\section*{The nitrogen pressure window of a nitride barrier on silicon}

A nitride film MN on silicon can turn into a silicide, and the silicon can be nitrided:
\begin{equation}
\mathrm{MN}+2\,\mathrm{Si}\rightarrow\mathrm{MSi_2}+\tfrac12\,\mathrm{N_2},
\label{eq:sil}
\end{equation}
\begin{equation}
3\,\mathrm{Si}+2\,\mathrm{N_2}\rightarrow\mathrm{Si_3N_4}.
\label{eq:nit}
\end{equation}
We ask which reaction a given gas favours, and begin with an attempt that is \textbf{wrong}. The standard reaction energies are $G_1=G_f(\mathrm{MSi_2})-G_f(\mathrm{MN})$ and $G_2=G_f(\mathrm{Si_3N_4})$, where $G_f$ is the Gibbs energy of formation per mole of formula units at temperature $T$ and standard pressure $p_0=10^{5}$~Pa. A reaction is favoured to the right when its Gibbs energy $\Delta G$, per mole of reaction as written, is negative.

The model contains these four solids and no others. Each is pure and stoichiometric, their volumes are neglected, and elemental silicon is present. The gas is an ideal mixture of nitrogen and inert argon, and nitrogen has the same chemical potential at the interface as in the gas.

For a model of TaN on Si ($\mathrm{M}=\mathrm{Ta}$) at $T=900$~K we assume formation energies of $-180$~kJ/mol for MN, $-100$~kJ/mol for MSi$_2$ and $-450$~kJ/mol for Si$_3$N$_4$, so that $G_1=80$~kJ/mol. The numerical results are those of this model, not of the real material. The chamber has total pressure $P=1$~Pa and nitrogen mole fraction $x=10^{-6}$.

\subsection*{The wrong attempt}

Marking faulty quantities with a tilde, write the chemical potential of N$_2$ in terms of its standard value $\mu_N^\circ$ and the chamber pressure:
\begin{equation}
\tilde\mu_N=\mu_N^\circ+RT\ln\frac{P}{p_0}\qquad\text{(wrong)}.
\label{eq:bad}
\end{equation}
Reaction~\eqref{eq:sil} releases half a mole of N$_2$ and reaction~\eqref{eq:nit} consumes two, so
\begin{equation}
\Delta\tilde G_1=G_1+\tfrac12RT\ln\frac{P}{p_0},\qquad
\Delta\tilde G_2=G_2-2RT\ln\frac{P}{p_0}\qquad\text{(wrong)}.
\label{eq:badG}
\end{equation}
The first expression vanishes at $P=5.18 \times 10^{-5}$~Pa. The chamber pressure is higher, and $\Delta\tilde G_1=+36.9$~kJ/mol. The wrong answer follows: the chamber gas blocks reaction~\eqref{eq:sil}, and of the two reactions nitridation alone is favoured.

\subsection*{The symptom}

Remove the argon at fixed temperature and volume, leaving the nitrogen in place. Equation~\eqref{eq:badG} now gives $-14.8$~kJ/mol for silicidation. Readmit the argon, and the sign turns positive again. Yet argon takes part in neither reaction, and in an ideal mixture at fixed temperature and volume its share of the free energy stays constant as a reaction advances. It cannot change the slope of the free energy along the reaction, so it cannot reverse the direction.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:bad}. For amounts $n_N$ of N$_2$ and $n_A$ of argon in a volume $V$, the Helmholtz energy of the ideal mixture is
\begin{equation}
A=\sum_{i=N,A}n_i\left[\mu_i^\circ+RT\left(\ln\frac{n_iRT}{p_0V}-1\right)\right].
\end{equation}
The total pressure $P=-\partial A/\partial V=(n_N+n_A)RT/V$ counts both gases. The chemical potential of nitrogen is instead
\begin{equation}
\mu_N=\left(\frac{\partial A}{\partial n_N}\right)_{T,V,n_A}
=\mu_N^\circ+RT\ln\frac{p}{p_0},\qquad p=\frac{n_NRT}{V}=xP,
\label{eq:mu}
\end{equation}
which contains the partial pressure $p$ and is independent of $n_A$. Equation~\eqref{eq:bad} amounts to setting $x=1$.

\subsection*{The mended derivation}

With Eq.~\eqref{eq:mu} the reaction energies are
\begin{equation}
\Delta G_1=G_1+\tfrac12RT\ln\frac{p}{p_0},\qquad
\Delta G_2=G_2-2RT\ln\frac{p}{p_0}.
\label{eq:good}
\end{equation}
The nitride resists reaction~\eqref{eq:sil} when $\Delta G_1>0$, which bounds $p$ from below. Silicon escapes nitridation when $\Delta G_2>0$, which bounds $p$ from above. Coexistence of MN and Si, with neither product favoured, requires
\begin{equation}
p_1<p<p_2,\qquad
p_1=p_0\exp\left(-\frac{2G_1}{RT}\right),\qquad
p_2=p_0\exp\left(\frac{G_2}{2RT}\right).
\label{eq:window}
\end{equation}
Since $\ln(p_2/p_1)=G_3/(2RT)$ with $G_3=4G_1+G_2$, this window is open if and only if $G_3>0$. Adding four times reaction~\eqref{eq:sil} to reaction~\eqref{eq:nit} identifies $G_3$ as the Gibbs energy of
\begin{equation}
4\,\mathrm{MN}+11\,\mathrm{Si}\rightarrow4\,\mathrm{MSi_2}+\mathrm{Si_3N_4},
\label{eq:solid}
\end{equation}
which involves no gas.

\subsection*{The size of the error}

Subtracting Eq.~\eqref{eq:good} from Eq.~\eqref{eq:badG} gives errors that are independent of the assumed formation energies:
\begin{equation}
\Delta\tilde G_1-\Delta G_1=-\tfrac12RT\ln x,\qquad
\Delta\tilde G_2-\Delta G_2=2RT\ln x.
\end{equation}
In the model, $p=1.00 \times 10^{-6}$~Pa lies below $p_1=5.18 \times 10^{-5}$~Pa and above $p_2=8.74 \times 10^{-9}$~Pa. The energies, in kJ/mol, are as follows.
\begin{center}
\begin{tabular}{lrrr}
\hline
Reaction & Wrong & Mended & Error\\
\hline
Silicidation~\eqref{eq:sil} & $36.9$ & $-14.8$ & $51.7$\\
Nitridation~\eqref{eq:nit} & $-277.7$ & $-70.9$ & $-206.8$\\
\hline
\end{tabular}
\end{center}
Both reactions are favoured. The attempt gets the sign for silicidation wrong and overstates the driving force for nitridation. At this gas composition, blocking reaction~\eqref{eq:sil} takes a total pressure above $p_1/x=51.8$~Pa, so the attempt puts the threshold too low by the factor $1/x=1.0 \times 10^{6}$.

The errors cancel in $4\Delta G_1+\Delta G_2=G_3$, so checking this sum would not reveal the slip. In the model $G_3=-130$~kJ/mol, and the window is empty; opening it at the same $G_2$ would need $G_1>-G_2/4=112.5$~kJ/mol. Raising the nitrogen fraction above $p_1/P=5.18 \times 10^{-5}$ at the given total pressure therefore blocks reaction~\eqref{eq:sil} but leaves reaction~\eqref{eq:solid} favoured: no nitrogen pressure brings the model's nitride into equilibrium with silicon.

The reaction Gibbs energies are plotted against the nitrogen fraction $x$ at $T=900$~K and $P=1$~Pa; the wrong values are horizontal lines that meet the mended ones only in pure nitrogen, $x=1$. The mended $\Delta G_1$ is positive only for $x>p_1/P$, and $\Delta G_2$ only for $x<p_2/P$. Since $p_2<p_1$, they are never positive together, and between the two marks, where the chamber's $x=10^{-6}$ lies, both reactions are favoured.

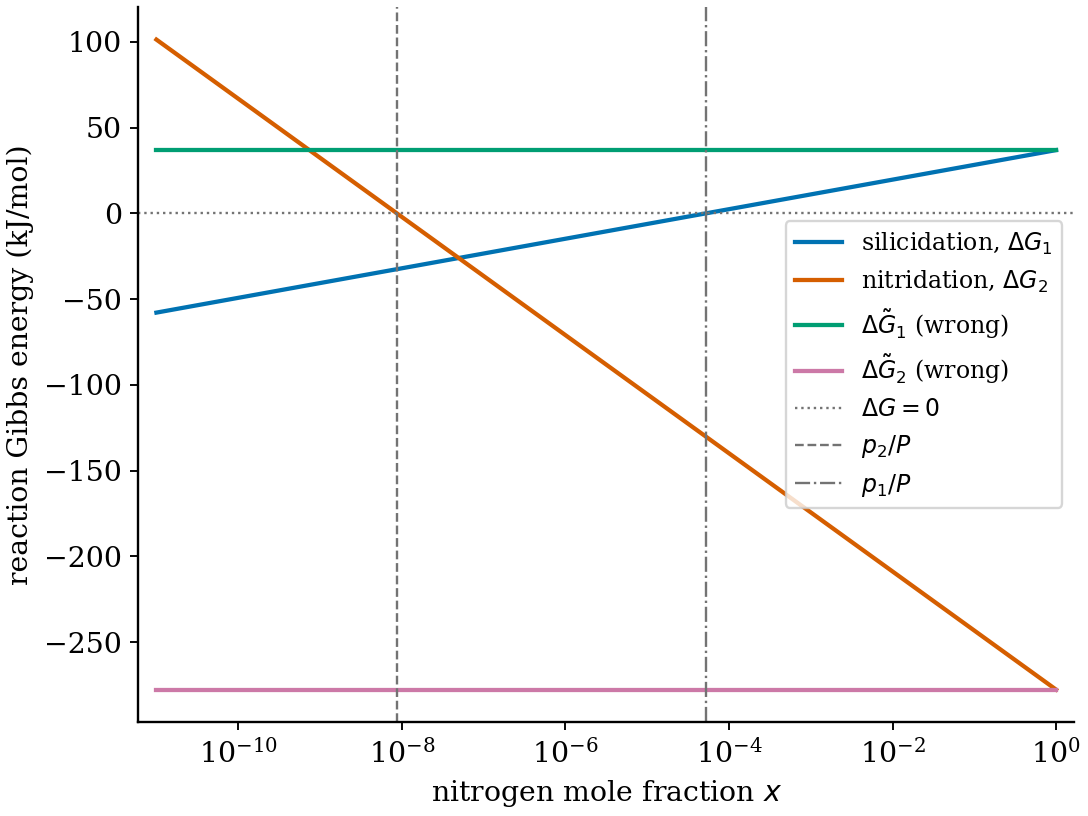

